\section*{Heat current and rectification in the non-equilibrium spin-boson model}

\subsection*{Model and conventions}

I consider one electron in a double quantum dot, keep one orbital in each dot, and couple the electron's position to two reservoirs $\nu=L,R$ of phonons or photons. Let $\tau_x,\tau_z$ be Pauli matrices in the basis of the two localised orbitals, so that $\tau_z=\pm1$ labels the occupied dot. The Hamiltonian is
\begin{equation}
H = H_S + \sum_\nu H_\nu + \hbar\tau_z\sum_\nu B_\nu , \qquad
H_S = \frac{\epsilon}{2}\tau_z + \frac{\Delta}{2}\tau_x ,
\label{eq:H}
\end{equation}
with $H_\nu=\sum_k\hbar\omega_{k\nu}b_{k\nu}^\dagger b_{k\nu}$ and $B_\nu=\sum_k g_{k\nu}(b_{k\nu}+b_{k\nu}^\dagger)$. Here $\epsilon$ is the detuning, $\Delta\neq0$ is twice the tunnel matrix element, and the $g_{k\nu}$ are real frequencies.

The level splitting is $\hbar\omega_0=\sqrt{\epsilon^2+\Delta^2}$. I set $\cos\theta=\epsilon/\hbar\omega_0$ and $\sin\theta=\Delta/\hbar\omega_0$, and rotate to $\sigma_z=\cos\theta\,\tau_z+\sin\theta\,\tau_x$ and $\sigma_x=\cos\theta\,\tau_x-\sin\theta\,\tau_z$. Then
\begin{equation}
H_S = \frac{\hbar\omega_0}{2}\sigma_z , \qquad
\tau_z = \cos\theta\,\sigma_z - \sin\theta\,(\sigma_+ + \sigma_-) ,
\label{eq:rot}
\end{equation}
where $\sigma_+$ takes the ground state to the excited state and $\sigma_-=\sigma_+^\dagger$.

At $t=0$ the state is a product of a qubit state $\rho_S$ and thermal states of the reservoirs at temperatures $T_L$ and $T_R$. Each reservoir is a continuum with spectral function and Bose factor
\begin{equation}
\gamma_\nu(\omega) = 2\pi\sum_k g_{k\nu}^2\,\delta(\omega-\omega_{k\nu}) , \qquad
n_\nu(\omega) = \frac{1}{e^{\hbar\omega/k_BT_\nu}-1} ,
\end{equation}
for $\omega>0$. The thermal averages $\langle b^\dagger b\rangle=n$ and $\langle bb^\dagger\rangle=1+n$ give the correlation function of the free reservoir,
\begin{equation}
C_\nu(u) = \langle B_\nu(u)B_\nu(0)\rangle = \int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,e^{-i\omega u}S_\nu(\omega) ,
\label{eq:C}
\end{equation}
where, again for $\omega>0$,
\begin{equation}
S_\nu(\omega) = \gamma_\nu(\omega)\,[1+n_\nu(\omega)] , \qquad
S_\nu(-\omega) = \gamma_\nu(\omega)\,n_\nu(\omega) .
\label{eq:S}
\end{equation}
I require $C_\nu$ and its derivative $C_\nu'$ to be absolutely integrable, which makes $S_\nu(0)$ finite.

The heat current $J_\nu=-d\langle H_\nu\rangle/dt$ is positive when energy leaves reservoir $\nu$, and $J$ is the stationary value of $J_L$. From here on $n_\nu$ without an argument means $n_\nu(\omega_0)$, and
\begin{equation}
\Gamma_\nu = \sin^2\theta\,\gamma_\nu(\omega_0) > 0 .
\end{equation}
These rates do not depend on temperature. The result I want, to lowest order in the coupling, is
\begin{equation}
J = \hbar\omega_0\,\frac{\Gamma_L\Gamma_R\,(n_L-n_R)}{\Gamma_L(1+2n_L)+\Gamma_R(1+2n_R)} .
\label{eq:J}
\end{equation}

\subsection*{First route: master equation for the reduced density matrix}

Here I find the qubit's equation of motion, solve it, and read off the energy that each reservoir supplies.

I work in the interaction picture, integrate the von Neumann equation once and insert the result back into it. The first-order term vanishes under the reservoir trace because $\langle B_\nu\rangle=0$. In the second-order term I replace the total state by the product of the reduced state and the initial reservoir states (Born approximation). Terms with one $B_L$ and one $B_R$ then vanish, since the reservoirs are independent. I take the reduced state $\rho$ as constant over the decay time of $C_\nu$ and extend the memory integral to infinity (Markov approximation). This leaves
\begin{equation}
\dot\rho = -\sum_\nu\int_0^\infty du\,\Big\{ C_\nu(u)\,\big[\tau_z(t),\,\tau_z(t-u)\rho(t)\big] + \mathrm{h.c.} \Big\} .
\label{eq:born}
\end{equation}

By Eq.~\eqref{eq:rot} the coupling operator has three frequency components, $\tau_z(t)=\sum_\Omega A_\Omega e^{-i\Omega t}$, with
\begin{equation}
A_{\omega_0} = -\sin\theta\,\sigma_- , \qquad
A_{-\omega_0} = -\sin\theta\,\sigma_+ , \qquad
A_0 = \cos\theta\,\sigma_z .
\end{equation}
I insert this sum for $\tau_z(t-u)$ and its adjoint, with index $\Omega'$, for $\tau_z(t)$. Terms with $\Omega'\neq\Omega$ oscillate at $\omega_0$ or $2\omega_0$, and I drop them (secular approximation). The remaining time integrals are
\begin{equation}
\int_0^\infty du\,C_\nu(u)\,e^{i\Omega u} = \tfrac12 S_\nu(\Omega) + i\,\xi_\nu(\Omega) ,
\end{equation}
where the real part follows from $C_\nu(-u)=C_\nu(u)^*$ and $\xi_\nu$ names the imaginary part. Each pair $\nu,\Omega$ thus contributes
\begin{equation}
-\big(\tfrac12 S_\nu+i\xi_\nu\big)\big(A_\Omega^\dagger A_\Omega\rho - A_\Omega\rho A_\Omega^\dagger\big) + \mathrm{h.c.}
= S_\nu\,\mathcal D[A_\Omega]\rho - i\xi_\nu\,[A_\Omega^\dagger A_\Omega,\rho] ,
\end{equation}
with $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12\{A^\dagger A,\rho\}$. The operators $A_\Omega^\dagger A_\Omega$ are diagonal in the energy basis. The commutators therefore shift the phase of the coherence and change neither the populations nor $\langle H_S\rangle$. Apart from them, Eq.~\eqref{eq:S} gives $\dot\rho=\sum_\nu\mathcal L_\nu\rho$ with
\begin{equation}
\mathcal L_\nu = \Gamma_\nu(1+n_\nu)\,\mathcal D[\sigma_-] + \Gamma_\nu n_\nu\,\mathcal D[\sigma_+] + \cos^2\theta\,S_\nu(0)\,\mathcal D[\sigma_z] .
\label{eq:L}
\end{equation}

Let $p$ be the population of the excited state. The last term of Eq.~\eqref{eq:L} leaves it unchanged, and the first two describe emission and absorption:
\begin{equation}
\dot p = \sum_\nu\big[\Gamma_\nu n_\nu(1-p) - \Gamma_\nu(1+n_\nu)\,p\big]
= \Gamma_Ln_L + \Gamma_Rn_R - \Lambda p ,
\label{eq:p}
\end{equation}
where
\begin{equation}
\Lambda = \Gamma_L(1+2n_L) + \Gamma_R(1+2n_R) .
\label{eq:Lam}
\end{equation}
The off-diagonal element of $\rho$ decouples from $p$ and decays at the rate
\begin{equation}
\Lambda_2 = \tfrac12\Lambda + 2\cos^2\theta\,[S_L(0)+S_R(0)] .
\label{eq:Lam2}
\end{equation}
Both rates are positive, so every initial state relaxes to the diagonal state with
\begin{equation}
p_s = \frac{\Gamma_Ln_L+\Gamma_Rn_R}{\Lambda} .
\label{eq:ps}
\end{equation}

The rate of change of $\langle H_S\rangle$ is a sum of one term for each reservoir. I identify each term with the heat current from that reservoir, which amounts to counting one quantum $\hbar\omega_0$ for each transition it causes:
\begin{equation}
J_\nu = \mathrm{tr}\,(H_S\,\mathcal L_\nu\rho) = \hbar\omega_0\,\Gamma_\nu\,\big[n_\nu-(1+2n_\nu)\,p\big] .
\label{eq:Jnu}
\end{equation}
By Eq.~\eqref{eq:p}, $J_L+J_R=\hbar\omega_0\dot p$, which vanishes in the stationary state. Inserting $p_s$ for $\nu=L$, I find
\begin{equation}
J = \frac{\hbar\omega_0\Gamma_L}{\Lambda}\,\big[n_L\Lambda-(1+2n_L)(\Gamma_Ln_L+\Gamma_Rn_R)\big] .
\end{equation}
The terms in $\Gamma_L$ inside the bracket cancel. What remains is $\Gamma_R[n_L(1+2n_R)-n_R(1+2n_L)]=\Gamma_R(n_L-n_R)$, and this gives Eq.~\eqref{eq:J}. On this route the denominator is the relaxation rate of the population.

\subsection*{Second route: influence functional and a sum rule}

Here I count the energy in the reservoir itself and use no equation of motion for the populations. A path integral expresses the current through one qubit correlation function, whose weights I then fix by energy conservation and an operator identity.

\paragraph{Generating function.} I measure $H_\nu$ of one reservoir at times $0$ and $t$ and call $Q=E(0)-E(t)$ the heat it has given up. The initial state $\rho_{\rm tot}$ commutes with $H_\nu$, so $d\langle Q\rangle/dt=J_\nu$. With $U=e^{-iHt/\hbar}$ the characteristic function is
\begin{equation}
Z(\lambda) = \langle e^{i\lambda Q}\rangle
= \mathrm{tr}\,\big[e^{-i\lambda H_\nu}\,U\,e^{i\lambda H_\nu}\,\rho_{\rm tot}\,U^\dagger\big] .
\end{equation}
In the interaction picture of the reservoir, $e^{-i\lambda H_\nu}B_\nu(s)e^{i\lambda H_\nu}=B_\nu(s-\hbar\lambda)$. The counting field $\lambda$ therefore shifts the time argument of $B_\nu$ in the forward propagator and leaves the backward propagator unchanged.

I slice both propagators in time and insert eigenstates of $\tau_z$. This produces a forward path $x(s)=\pm1$ and a backward path $y(s)=\pm1$, joined by the trace at $x(t)=y(t)$:
\begin{equation}
Z(\lambda) = \sum_{x,y}\mathcal A[x]\,\mathcal A[y]^*\,\langle x(0)|\rho_S|y(0)\rangle\,F_L[x,y]\,F_R[x,y] .
\label{eq:path}
\end{equation}
The amplitude $\mathcal A[x]$ is the product of the short-time matrix elements of $e^{-iH_S\,\delta t/\hbar}$ along the path. For given paths each reservoir is a set of linearly driven oscillators, with influence functional
\begin{equation}
F_\nu = \Big\langle \bar{\mathcal T}e^{\,i\int_0^t ds\,y(s)B_\nu(s)}\;\mathcal Te^{-i\int_0^t ds\,x(s)B_\nu(s-\hbar\lambda)} \Big\rangle .
\end{equation}
Here $\mathcal T$ and $\bar{\mathcal T}$ denote time ordering and its reverse, and $\lambda=0$ for the reservoir that is not measured. Since $B_\nu$ is linear in the modes and their state is thermal, Wick's theorem makes $F_\nu$ the exponential of its second-order term. Writing $F_\nu=e^{-\Phi_\nu}$, I obtain
\begin{equation}
\begin{aligned}
\Phi_\nu ={}& \int_0^t ds\int_0^s ds'\,\big[x(s)x(s')\,C_\nu(s-s') + y(s)y(s')\,C_\nu(s'-s)\big] \\
&- \int_0^t ds\int_0^t ds'\,y(s)x(s')\,C_\nu(s-s'+\hbar\lambda) .
\end{aligned}
\label{eq:Phi}
\end{equation}
The shift has cancelled in the term with two forward times and survives in the term that links the branches.

\paragraph{The current at arbitrary coupling.} The mean heat is $-i\,\partial_\lambda Z$ at $\lambda=0$. Differentiating Eq.~\eqref{eq:path} brings down the product $y(s)x(s')$. Under the path sum this product inserts $\tau_z(s')$ to the left of the initial state and $\tau_z(s)$ to its right, both in the Heisenberg picture of the full $H$. By the cyclic property of the trace,
\begin{equation}
\langle Q\rangle = -i\hbar\int_0^t ds\int_0^t ds'\,C_\nu'(s-s')\,\langle\tau_z(s)\tau_z(s')\rangle .
\end{equation}
I now assume that a stationary state is reached: at late times the reduced state is constant and the correlation function becomes a function $K(s-s')$ of the time difference. Because $\tau_z^2=1$, it obeys $K(0)=1$ and $|K|\le1$. The derivative with respect to $t$ gives two boundary terms, which cover positive and negative time differences. As $C_\nu'$ is integrable, their late-time limit is
\begin{equation}
J_\nu = -i\hbar\int_{-\infty}^{\infty}du\,C_\nu'(u)\,K(u)
= -\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\hbar\omega\,S_\nu(\omega)\,\tilde K(-\omega) ,
\label{eq:Jtime}
\end{equation}
where $\tilde K(\omega)=\int du\,e^{i\omega u}K(u)$. Separating the two signs of $\omega$ and using Eq.~\eqref{eq:S}, I get
\begin{equation}
J_\nu = \int_0^\infty\frac{d\omega}{2\pi}\,\hbar\omega\,\gamma_\nu(\omega)\,\Big\{n_\nu(\omega)\,\tilde K(\omega) - [1+n_\nu(\omega)]\,\tilde K(-\omega)\Big\} .
\label{eq:Jfreq}
\end{equation}
Thus $\tilde K(\omega)$ at positive frequency is the absorption spectrum of the coupled qubit, and $\tilde K(-\omega)$ is its emission spectrum.

\paragraph{Weak coupling.} I scale all $g_{k\nu}$ by a factor $\zeta$ and let $\zeta\to0$ at fixed temperatures. Solving the linear Heisenberg equations of the modes gives
\begin{equation}
B_\nu(t) = B_\nu^{\rm free}(t) + 2\int_0^t ds\,\mathrm{Im}\,C_\nu(t-s)\,\tau_z(s) .
\end{equation}
The root mean square of $B_\nu$ is therefore at most $\sqrt{C_\nu(0)}+2\int_0^\infty|C_\nu|\,du$, which is of order $\zeta$ uniformly in time. This bound has three consequences.

First, the mean of $H_S+\hbar\tau_z\sum_\nu B_\nu$ is bounded. Its rate of change is $J_L+J_R$, by conservation of $H$, so the stationary currents satisfy $J_L+J_R=0$. Second, stationarity of the reduced state requires its commutator with $H_S$ to be of order $\zeta$, so the state becomes diagonal in the energy basis. Third, over any fixed interval $u$ the evolution of $\tau_z$ tends to the free one. With Eq.~\eqref{eq:rot}, $K(u)$ then tends to
\begin{equation}
K_0(u) = \cos^2\theta + \sin^2\theta\,\big(w_+e^{-i\omega_0u} + w_-e^{i\omega_0u}\big) ,
\label{eq:K0}
\end{equation}
with weights $w_+=\langle\sigma_-\sigma_+\rangle$ and $w_-=\langle\sigma_+\sigma_-\rangle$ still to be found.

In Eq.~\eqref{eq:Jtime} the factor $C_\nu'$ is proportional to $\zeta^2$ and integrable, while $|K|\le1$. By dominated convergence I may replace $K$ by $K_0$ to obtain the current at order $\zeta^2$. The spectrum of $K_0$ has lines at $0$ and $\pm\omega_0$. The line at zero carries no heat, since $\omega S_\nu(\omega)$ vanishes there. The other two give
\begin{equation}
\frac{J_\nu}{\hbar\omega_0\Gamma_\nu} = n_\nu w_+ - (1+n_\nu)\,w_- = n_\nu m - w_- , \qquad m = w_+ - w_- .
\label{eq:lines}
\end{equation}

\paragraph{Fixing the weights.} I subtract Eq.~\eqref{eq:lines} for $R$ from that for $L$ and use $J_L=-J_R=J$. The term $w_-$ drops out:
\begin{equation}
J = \hbar\omega_0\,\Gamma_s\,(n_L-n_R)\,m , \qquad \Gamma_s = \frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R} .
\label{eq:Jm}
\end{equation}
Adding the two equations with weights $\Gamma_\nu$ eliminates $J$ instead:
\begin{equation}
w_- = \bar n\,m , \qquad \bar n = \frac{\Gamma_Ln_L+\Gamma_Rn_R}{\Gamma_L+\Gamma_R} .
\end{equation}
The sum rule $K(0)=1$ supplies the last condition, $w_++w_-=m+2w_-=1$. Hence
\begin{equation}
m = \frac{1}{1+2\bar n} = \frac{\Gamma_L+\Gamma_R}{\Gamma_L(1+2n_L)+\Gamma_R(1+2n_R)} ,
\label{eq:m}
\end{equation}
and Eq.~\eqref{eq:Jm} becomes Eq.~\eqref{eq:J}. On this route the denominator comes from the anticommutator $\{\sigma_-,\sigma_+\}=1$.

\subsection*{Consequences}

\paragraph{Harmonic bridge.} I replace the qubit by an oscillator, with $H_S=\hbar\omega_0c^\dagger c$ and coupling operator $-\sin\theta\,(c+c^\dagger)$, so that the $\Gamma_\nu$ are the same. Provided its mean energy stays bounded as $\zeta\to0$, the second route goes through up to Eq.~\eqref{eq:Jm}, now with $w_+=\langle cc^\dagger\rangle$ and $w_-=\langle c^\dagger c\rangle$. The commutator $[c,c^\dagger]=1$ fixes the difference of the weights at $m=1$, so
\begin{equation}
J_{\rm osc} = \hbar\omega_0\,\frac{\Gamma_L\Gamma_R\,(n_L-n_R)}{\Gamma_L+\Gamma_R} , \qquad
J = \frac{J_{\rm osc}}{1+2\bar n} .
\label{eq:osc}
\end{equation}
Exchanging the temperatures reverses the sign of $J_{\rm osc}$ and preserves its magnitude. The harmonic bridge does not rectify, whatever the two rates are.

\paragraph{Rectification.} I take temperatures $T_h>T_c$ with Bose factors $n_h,n_c$. Let $J_f$ be the magnitude of the current when $L$ is hot, and $J_b$ its magnitude when $R$ is hot. With the asymmetry $a=(\Gamma_L-\Gamma_R)/(\Gamma_L+\Gamma_R)$, Eq.~\eqref{eq:J} reads
\begin{equation}
J_{f,b} = \frac{\hbar\omega_0\,\Gamma_s\,(n_h-n_c)}{1+n_h+n_c\pm a\,(n_h-n_c)} ,
\label{eq:fb}
\end{equation}
where the upper sign belongs to $J_f$. I define the rectification coefficient as the relative difference and find
\begin{equation}
\mathcal R = \frac{J_f-J_b}{J_f+J_b} = -a\,\frac{n_h-n_c}{1+n_h+n_c} .
\label{eq:R}
\end{equation}
Rectification therefore requires $\Gamma_L\neq\Gamma_R$, and in that case $0<|\mathcal R|<|a|$. The current is larger when the more weakly coupled reservoir is the hot one. In that arrangement $\bar n$ lies closer to $n_c$, so the population difference $m$ in Eq.~\eqref{eq:m} is larger.

\paragraph{Saturation.} Using Eq.~\eqref{eq:Lam}, I rewrite the current as
\begin{equation}
J = \frac{\hbar\omega_0\Gamma_R}{2}\left[1-\frac{(\Gamma_L+\Gamma_R)(1+2n_R)}{\Lambda}\right] .
\label{eq:sat}
\end{equation}
As $T_L$ rises at fixed $T_R$, the rate $\Lambda$ grows and $J$ increases monotonically towards $\hbar\omega_0\Gamma_R/2$. The two levels become equally populated, and the coupling to the cold reservoir sets the plateau. In the same limit $J_{\rm osc}$ grows linearly with $T_L$, because $n_L$ approaches $k_BT_L/\hbar\omega_0$ in ratio.

If both temperatures are near $T$, the relevant quantity is the conductance $\kappa=\partial J/\partial T_L$ at $T_L=T_R=T$. With $z=\hbar\omega_0/k_BT$ I have $\hbar\omega_0\,dn/dT=k_Bz^2/[4\sinh^2(z/2)]$ and $m=\tanh(z/2)$, so
\begin{equation}
\kappa = k_B\Gamma_s\,\frac{z^2}{2\sinh z} , \qquad
\kappa_{\rm osc} = k_B\Gamma_s\,\frac{z^2}{4\sinh^2(z/2)} .
\end{equation}
The qubit's conductance peaks where $\tanh z=z/2$, at $z$ = 1.92. At high temperature it falls as $1/T$, while $\kappa_{\rm osc}$ tends to $k_B\Gamma_s$.

\paragraph{A model double dot.} I assume $\epsilon$ = 0.03 meV, $\Delta$ = 0.04 meV and Ohmic reservoirs, $\gamma_\nu(\omega)=\eta_\nu\omega e^{-\omega/\omega_c}$, with assumed values $\eta_L$ = 0.0002, $\eta_R$ = 0.00005 and $\hbar\omega_c$ = 1 meV. The numbers that follow belong to this model. It has $\hbar\omega_0$ = 0.0500 meV, $1/\Gamma_L$ = 108 ns, $1/\Gamma_R$ = 432 ns and $a$ = 0.60. At $T_c$ = 0.1 K, Eqs.~\eqref{eq:osc}, \eqref{eq:fb} and \eqref{eq:R} give these currents, in attowatts:

\begin{center}
\begin{tabular}{ccccc}
$T_h$ (K) & $J_f$ (aW) & $J_b$ (aW) & $\mathcal R$ & $J_{\rm osc}$ (aW) \\
\hline
0.3 & 1.93 & 2.29 & −0.0850 & 2.46 \\
1 & 6.19 & 12.4 & −0.335 & 18.8 \\
10 & 8.93 & 32.2 & −0.566 & 248 \\
\end{tabular}
\end{center}

The plateaus are 9.26 aW for $J_f$ and 37.0 aW for $J_b$. Their ratio is $\Gamma_R/\Gamma_L$, which corresponds to $\mathcal R\to-a$.

The plot below shows the three currents of the model double dot against $T_h$, at fixed $T_c$ = 0.1 K. They nearly coincide while $T_h$ is well below $\hbar\omega_0/k_B$ = 0.58 K. At higher temperatures $J_f$ and $J_b$ separate and level off at their plateaus, with the larger current flowing when the more weakly coupled reservoir $R$ is hot, while $J_{\rm osc}$ goes on to grow linearly with $T_h$.

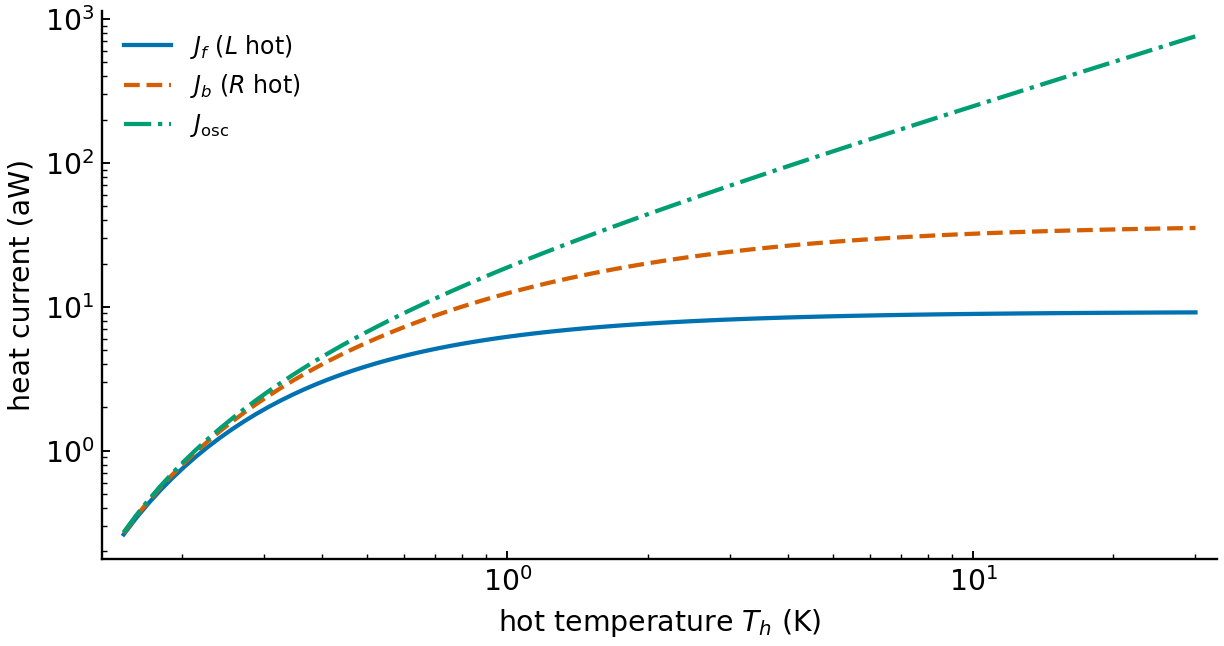

\subsection*{What each route assumes}

\paragraph{Both routes.} The double dot has two levels, and it couples linearly, through $\tau_z$, to two independent harmonic reservoirs. These start in thermal states, uncorrelated with the qubit. Their spectra are continuous and independent of temperature, $C_\nu$ and $C_\nu'$ are integrable, and both $\Gamma_\nu$ are positive. Neither derivation uses a particular shape of $\gamma_\nu(\omega)$, and its value at $\omega_0$ is all that enters Eq.~\eqref{eq:J}.

\paragraph{The master equation.} This route adds four premises. The Born step treats the total state as a product inside the second-order term. The Markov step takes $\Lambda$ and $\Lambda_2$ to be small compared with the frequency scales on which $S_\nu$ varies. The secular step takes them to be small compared with $\omega_0$. Finally, Eq.~\eqref{eq:Jnu} equates the energy that $\mathcal L_\nu$ gives to the qubit with the energy that reservoir $\nu$ loses. From these premises the approach to a unique stationary state follows, together with its rates.

The conditions involve the thermally enhanced rates of Eqs.~\eqref{eq:Lam} and \eqref{eq:Lam2}. By Eq.~\eqref{eq:sat}, reaching the plateau within them requires
\begin{equation}
(\Gamma_L+\Gamma_R)(1+2n_R) \ll \Lambda \ll \omega_0 .
\end{equation}
In the model double dot $S_\nu(0)=\eta_\nu k_BT_\nu/\hbar$, and the rates are largest in the last row of the table with $L$ hot. There $\omega_0$ exceeds the larger of $\Lambda$ and $\Lambda_2$ by a factor of 217. The smallest scale in $S_\nu$, which is $k_BT_c/\hbar$, exceeds it by a factor of 37.

\paragraph{The influence functional.} This route defines heat by two measurements of the reservoir energy. It uses the Gaussian statistics of the reservoirs and takes the existence of a stationary state as a premise. With that, Eq.~\eqref{eq:Jfreq} holds at arbitrary coupling, with no factorisation of the state after $t=0$ and no Markov or secular step. Weak coupling enters through the replacement of $K$ by $K_0$, and it comes with an order of limits: first the continuum of modes, then $t\to\infty$, then $\zeta\to0$ at fixed temperatures. The plateau is the limit $T_L\to\infty$ of the resulting coefficient of $\zeta^2$.

With $w_-=p$ and $w_+=1-p$, Eq.~\eqref{eq:lines} coincides with Eq.~\eqref{eq:Jnu}. The second route thus proves, for the stationary state and at order $\zeta^2$, the identification of heat that the first route assumes. The first route derives, within its approximations, the relaxation to a stationary state that the second route assumes.